# The Clebsch–Gordan series for rotation matrices and its inverse

## Premises

**Student:** A product of two rotation matrices is claimed to be a sum of single rotation matrices. Which definitions does that rest on?

**Lecturer:** On these. Angular momentum is measured in units of $\hbar$, and rotations are active, with Euler angles $\varphi,\theta,\chi$:

$$\hat R=e^{-i\varphi \hat J_z}\,e^{-i\theta \hat J_y}\,e^{-i\chi \hat J_z},\qquad D^j_{mk}(R)=\langle jm|\hat R|jk\rangle .$$

The states $|jm\rangle$ have Condon–Shortley phases, so $\hat J_\pm|jm\rangle=\sqrt{j(j+1)-m(m\pm1)}\,|j,m\pm1\rangle$ with the positive root. The matrices of $\hat J_z$ and $\hat J_y=(\hat J_+-\hat J_-)/2i$ are then fixed by $j$ alone, and so is $D^j_{mk}$ as a function of the angles.

I also use the theorem on the addition of angular momenta. Let $\hat{\mathbf J}_1$ and $\hat{\mathbf J}_2$ act on separate factors of a product space, with fixed $j_1$ and $j_2$, and let $\hat{\mathbf J}=\hat{\mathbf J}_1+\hat{\mathbf J}_2$. The space has an orthonormal basis

$$|JM\rangle=\sum_{m_1}\langle j_1m_1j_2m_2|JM\rangle\,|j_1m_1\rangle|j_2m_2\rangle ,\qquad m_2=M-m_1,$$

in which $J$ runs in integer steps from $|j_1-j_2|$ to $j_1+j_2$, each value once. The operators $\hat J_z,\hat J_\pm$ act on $|JM\rangle$ by the standard formulas above. The coefficients are real, and they are zero when $m_1+m_2\neq M$ or when a projection exceeds its angular momentum.

**Student:** Real coefficients matter because you will turn the expansion around?

**Lecturer:** Yes. The coefficients connect two orthonormal bases, so they form a unitary matrix; being real, it is orthogonal. Its transpose is its inverse:

$$|j_1k_1\rangle|j_2k_2\rangle=\sum_J\langle j_1k_1j_2k_2|JK\rangle\,|JK\rangle,\qquad K=k_1+k_2, \tag{1}$$

$$\sum_{m_1}\langle j_1m_1j_2m_2|JM\rangle\langle j_1m_1j_2m_2|J'M\rangle=\delta_{JJ'},\qquad m_2=M-m_1. \tag{2}$$

In (2), $|M|$ exceeds neither $J$ nor $J'$.

## The series

**Student:** Where does a product of two $D$'s come from in the first place?

**Lecturer:** From rotating both factors together. Since $\hat J_{1z}$ and $\hat J_{2z}$ commute,

$$e^{-i\varphi(\hat J_{1z}+\hat J_{2z})}=e^{-i\varphi\hat J_{1z}}\otimes e^{-i\varphi\hat J_{2z}},$$

and the same holds for the $y$ exponential. Tensor products multiply factor by factor, $(A_1\otimes A_2)(B_1\otimes B_2)=A_1B_1\otimes A_2B_2$, so the three exponentials combine into $\hat R=\hat R_1\otimes\hat R_2$. Its matrix element between product states is

$$\langle j_1m_1|\langle j_2m_2|\,\hat R\,|j_1k_1\rangle|j_2k_2\rangle=D^{j_1}_{m_1k_1}(R)\,D^{j_2}_{m_2k_2}(R). \tag{3}$$

**Student:** Could I use different angles in the two factors?

**Lecturer:** Equation (3) would survive with two different arguments, but the next step would not. It needs $\hat R$ to be built from the total $\hat{\mathbf J}$, which requires the same angles in both factors.

**Student:** Then what is the next step?

**Lecturer:** Apply $\hat R$ to $|JK\rangle$. The operators $\hat J_z$ and $\hat J_y$ change $M$ at most and leave $J$ alone. Every power of them does the same, hence so do the exponentials. Within one $J$ their matrices are the standard ones, so the exponentials multiply to the standard rotation matrix:

$$\hat R|JK\rangle=\sum_{M}|JM\rangle D^J_{MK}(R),\qquad \langle JM|\hat R|J'K\rangle=\delta_{JJ'}D^J_{MK}(R). \tag{4}$$

**Student:** You say "the standard rotation matrix". But $|JM\rangle$ is a composite state. Why should it not pick up some extra phase?

**Lecturer:** Because the phases are already tied down. A relative phase between $|JM\rangle$ and $|J,M+1\rangle$ would appear in the matrix of $\hat J_+$, and the premise says that this matrix is standard. A phase common to all $M$ of one $J$ cancels between bra and ket in (4).

Now apply $\hat R$ to (1), use (4), and project on $|j_1m_1\rangle|j_2m_2\rangle$. The projection of $|JM'\rangle$ is $\langle j_1m_1j_2m_2|JM'\rangle$, which is nonzero for $M'=M=m_1+m_2$ at most. With (3) on the left,

$$\boxed{D^{j_1}_{m_1k_1}(R)\,D^{j_2}_{m_2k_2}(R)=\sum_J\langle j_1m_1j_2m_2|JM\rangle\langle j_1k_1j_2k_2|JK\rangle\,D^J_{MK}(R)} \tag{5}$$

with $M=m_1+m_2$ and $K=k_1+k_2$. Values of $J$ smaller than $|M|$ or $|K|$ contribute nothing, because one of the coefficients is then zero.

## The inverse

**Student:** Equation (5) gives one product as a sum over several $J$. How can I isolate one $J$ again?

**Lecturer:** Fix $M$ and $K$. Call the summation index in (5) $J''$, multiply by $\langle j_1m_1j_2m_2|JM\rangle$, and sum over $m_1$ with $m_2=M-m_1$. By (2) the sum yields $\delta_{JJ''}$, which leaves

$$\sum_{m_1}\langle j_1m_1j_2m_2|JM\rangle\,D^{j_1}_{m_1k_1}D^{j_2}_{m_2k_2}=\langle j_1k_1j_2k_2|JK\rangle\,D^J_{MK}. \tag{6}$$

Next multiply by $\langle j_1k_1j_2k_2|J'K\rangle$ and sum over $k_1$ with $k_2=K-k_1$. Using (2) once more,

$$\boxed{\sum_{m_1,k_1}\langle j_1m_1j_2m_2|JM\rangle\langle j_1k_1j_2k_2|J'K\rangle\,D^{j_1}_{m_1k_1}(R)\,D^{j_2}_{m_2k_2}(R)=\delta_{JJ'}\,D^J_{MK}(R)} \tag{7}$$

For $J=J'$ this is the inverse series. For $J\neq J'$ the double sum vanishes.

**Student:** Suppose $J=1$, $J'=2$ and $K=2$. There is no $D^1_{M2}$, so what does the right side mean?

**Lecturer:** It means zero. In that case the right side of (6) is zero already, because $\langle j_1k_1j_2k_2|1\,2\rangle=0$. The same result follows from (4): the left side of (7) is $\langle JM|\hat R|J'K\rangle$ written out in product states, and states of different $J$ are not mixed by $\hat R$.

**Student:** Why are there two sums and not four?

**Lecturer:** Because $M$ and $K$ are given. Once $m_1$ is chosen, $m_2=M-m_1$ follows, and likewise for $k_2$.

## A check with two spins one half

**Student:** I would trust the signs more if I saw one case worked by hand.

**Lecturer:** Take $j_1=j_2=\tfrac12$. Then $\hat J_y=\sigma_y/2$ and $\sigma_y^2=1$, so $e^{-i\theta\sigma_y/2}=\cos\frac\theta2-i\sigma_y\sin\frac\theta2$. With rows and columns ordered $+\frac12,-\frac12$,

$$D^{1/2}=\begin{pmatrix}e^{-i(\varphi+\chi)/2}\cos\frac\theta2&-e^{-i(\varphi-\chi)/2}\sin\frac\theta2\\ e^{i(\varphi-\chi)/2}\sin\frac\theta2&e^{i(\varphi+\chi)/2}\cos\frac\theta2\end{pmatrix}.$$

Write $\pm$ for $\pm\frac12$. The coupled states are $|11\rangle=|{+}{+}\rangle$, $|10\rangle=(|{+}{-}\rangle+|{-}{+}\rangle)/\sqrt2$, $|1,-1\rangle=|{-}{-}\rangle$ and $|00\rangle=(|{+}{-}\rangle-|{-}{+}\rangle)/\sqrt2$. The inverse (7) with $J=J'=1$ and $M=K=0$ has four terms:

$$D^1_{00}=\tfrac12\left(2D_{++}D_{--}+2D_{+-}D_{-+}\right)=\cos^2\tfrac\theta2-\sin^2\tfrac\theta2=\cos\theta .$$

**Student:** And the mixed sum, with $J=1$ and $J'=0$?

**Lecturer:** The terms with $k_1=-\frac12$ change sign:

$$\tfrac12\left(D_{++}D_{--}-D_{+-}D_{-+}+D_{-+}D_{+-}-D_{--}D_{++}\right)=0 .$$

The series (5) can be tested on the same elements. For $m_1=k_1=\frac12$ and $m_2=k_2=-\frac12$ it reads $\cos^2\frac\theta2=\frac12(D^1_{00}+D^0_{00})=\frac12(\cos\theta+1)$, which is the half-angle formula.

The inverse also supplies the two elements we need later. For $M=\pm1$, $K=0$ there is one value of $m_1$ and two equal terms in $k_1$:

$$D^1_{10}=\sqrt2\,D_{++}D_{+-}=-\frac{\sin\theta}{\sqrt2}e^{-i\varphi},\qquad D^1_{-10}=\sqrt2\,D_{-+}D_{--}=\frac{\sin\theta}{\sqrt2}e^{i\varphi}. \tag{8}$$

## From two rank-1 rotations to a polarisability

**Student:** What does this have to do with Raman scattering from a gas?

**Lecturer:** Consider a model of a CO$_2$ molecule in a process gas: a rigid linear rotor with axis $\mathbf n$, polarisability volume $a_\parallel$ along the axis and $a_\perp$ across it. Split the electric field $\mathbf E$ into its parts along and across $\mathbf n$. The induced dipole is

$$\mathbf p=4\pi\varepsilon_0\left[a_\parallel(\mathbf n\cdot\mathbf E)\mathbf n+a_\perp\big(\mathbf E-(\mathbf n\cdot\mathbf E)\mathbf n\big)\right],$$

so $p_i=4\pi\varepsilon_0\sum_jA_{ij}E_j$ with

$$A_{ij}=a_\perp\delta_{ij}+\Delta a\,n_in_j,\qquad \Delta a=a_\parallel-a_\perp .$$

The orientation enters through the product $n_in_j$, and each factor is a rotated vector.

**Student:** A rotated vector has Cartesian components. You need components of the $D^1$ kind.

**Lecturer:** Use $\mathbf e_0=\hat{\mathbf z}$ and $\mathbf e_{\pm1}=\mp(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$. With (8) and $D^1_{00}=\cos\theta$,

$$\sum_q\mathbf e_qD^1_{q0}=\hat{\mathbf x}\sin\theta\cos\varphi+\hat{\mathbf y}\sin\theta\sin\varphi+\hat{\mathbf z}\cos\theta=\mathbf n,$$

which is $\hat{\mathbf z}$ turned by $\theta$ about $y$ and then by $\varphi$ about $z$. The $x$ component is therefore $n_x=(D^1_{-10}-D^1_{10})/\sqrt2$, and

$$n_x^2=\tfrac12\left(D^1_{10}D^1_{10}+D^1_{-10}D^1_{-10}\right)-D^1_{10}D^1_{-10}. \tag{9}$$

**Student:** Two vectors could couple to $J=0$, 1 or 2. Do I get all three?

**Lecturer:** No, because both lower indices are $k_1=k_2=0$. Exchanging the two angular momenta multiplies a coefficient by $(-1)^{j_1+j_2-J}$. For $\langle1010|10\rangle$ this factor is $-1$ while the exchange changes nothing, so the coefficient is zero. The remaining values are

$$\langle1010|20\rangle=\sqrt{\tfrac23},\quad\langle1010|00\rangle=-\tfrac1{\sqrt3},\quad\langle1\,1\,1\,{-1}|20\rangle=\tfrac1{\sqrt6},\quad\langle1\,1\,1\,{-1}|00\rangle=\tfrac1{\sqrt3},$$

and $\langle1\,1\,1\,1|22\rangle=\langle1\,{-1}\,1\,{-1}|2\,{-2}\rangle=1$. The series (5) then gives

$$D^1_{\pm10}D^1_{\pm10}=\sqrt{\tfrac23}\,D^2_{\pm20},\qquad D^1_{10}D^1_{-10}=\tfrac13D^2_{00}-\tfrac13 . \tag{10}$$

Here the upper signs go together, as do the lower ones. Inserting (10) into (9),

$$A_{xx}=\bar a+\Delta a\left[\frac{D^2_{20}+D^2_{-20}}{\sqrt6}-\frac{D^2_{00}}3\right],\qquad \bar a=\frac{a_\parallel+2a_\perp}3 . \tag{11}$$

The mean $\bar a$ collects $a_\perp$ and the rank-0 part $\Delta a/3$. The bracket is the rank-2 part.

**Student:** If I want $D^2$ back from the vectors, must I also sum over $k_1=\pm1$? The molecular axis supplies $k=0$ alone.

**Lecturer:** Equation (6) is enough, since $\langle1010|20\rangle\neq0$ and you may divide by it. From (10) and (8),

$$D^2_{\pm20}=\sqrt{\tfrac32}\left(D^1_{\pm10}\right)^2=\sqrt{\tfrac38}\,\sin^2\theta\,e^{\mp2i\varphi},\qquad D^2_{00}=1+3D^1_{10}D^1_{-10}=1-\tfrac32\sin^2\theta . \tag{12}$$

## Numerical illustration: the rotational Raman shift

**Student:** Now make the molecule rotate. Each $D^1_{\pm10}$ turns with $e^{\mp i\varphi}$, so is the light shifted by one rotation frequency?

**Lecturer:** Let us compute it classically. Put $z$ along the angular momentum of the free rotor. Its axis then moves in the $xy$ plane, $\theta=\pi/2$ and $\varphi=2\pi ft$, with $f$ turns per unit time. We assume that the polarisability follows the axis without delay and that the light does not disturb the rotation. From (12), $D^2_{00}=-\frac12$ and $D^2_{20}+D^2_{-20}=2\sqrt{3/8}\,\cos2\varphi$, so (11) becomes

$$A_{xx}=\bar a+\frac{\Delta a}6+\frac{\Delta a}2\cos(4\pi ft).$$

For a field $E_x=E_0\cos2\pi\nu t$ with $\nu>2f$, the product of cosines splits:

$$\frac{p_x}{4\pi\varepsilon_0E_0}=\left(\bar a+\frac{\Delta a}6\right)\cos2\pi\nu t+\frac{\Delta a}4\left[\cos2\pi(\nu+2f)t+\cos2\pi(\nu-2f)t\right].$$

**Student:** So the shift is $2f$. Where did the single $f$ go?

**Lecturer:** In (9) the phases of the two rank-1 factors either add, giving $M=\pm2$, or cancel, giving $M=0$. No term has $M=\pm1$. The shifted light comes from $D^2_{\pm2\,0}$, hence from rank 2.

For numbers, take as assumed parameters of the model $a_\parallel=$ 4.0 Å$^3$, $a_\perp=$ 2.0 Å$^3$ and $f=$ 5 × 10¹¹ s$^{-1}$. Then:

| Quantity | Value |
|---|---|
| mean $\bar a$ | 2.67 Å$^3$ |
| anisotropy $\Delta a$ | 2.00 Å$^3$ |
| unshifted amplitude $\bar a+\Delta a/6$ | 3.00 Å$^3$ |
| amplitude of each shifted line, $\Delta a/4$ | 0.500 Å$^3$ |
| ratio of shifted to unshifted amplitude | 0.167 |
| Raman shift $2f/c$ | 33.4 cm$^{-1}$ |

**Student:** Can I confirm the ratio without any rotation matrices?

**Lecturer:** Yes. In the plane $n_x=\cos\varphi$, so $A_{xx}=a_\perp+\Delta a\cos^2\varphi=a_\perp+\frac{\Delta a}2+\frac{\Delta a}2\cos2\varphi$. Since $\bar a+\Delta a/6=a_\perp+\Delta a/2$, both routes agree. In this model each Raman line has a dipole amplitude of 0.167 times that of the unshifted line, at 33.4 cm$^{-1}$ on either side of it.

The polarisability volume $A_{xx}$ is plotted over one full turn of the molecule, with $a_\parallel=$ 4.0 Å$^3$ and $a_\perp=$ 2.0 Å$^3$ held fixed. It goes through two complete cycles in that turn, because $\mathbf n$ and $-\mathbf n$ give the same polarisability, and so the shift is $2f$ and not $f$.

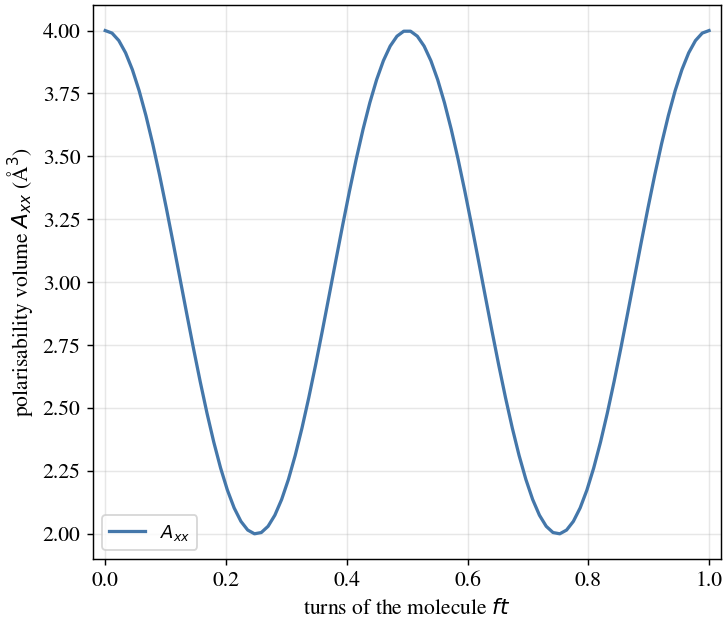

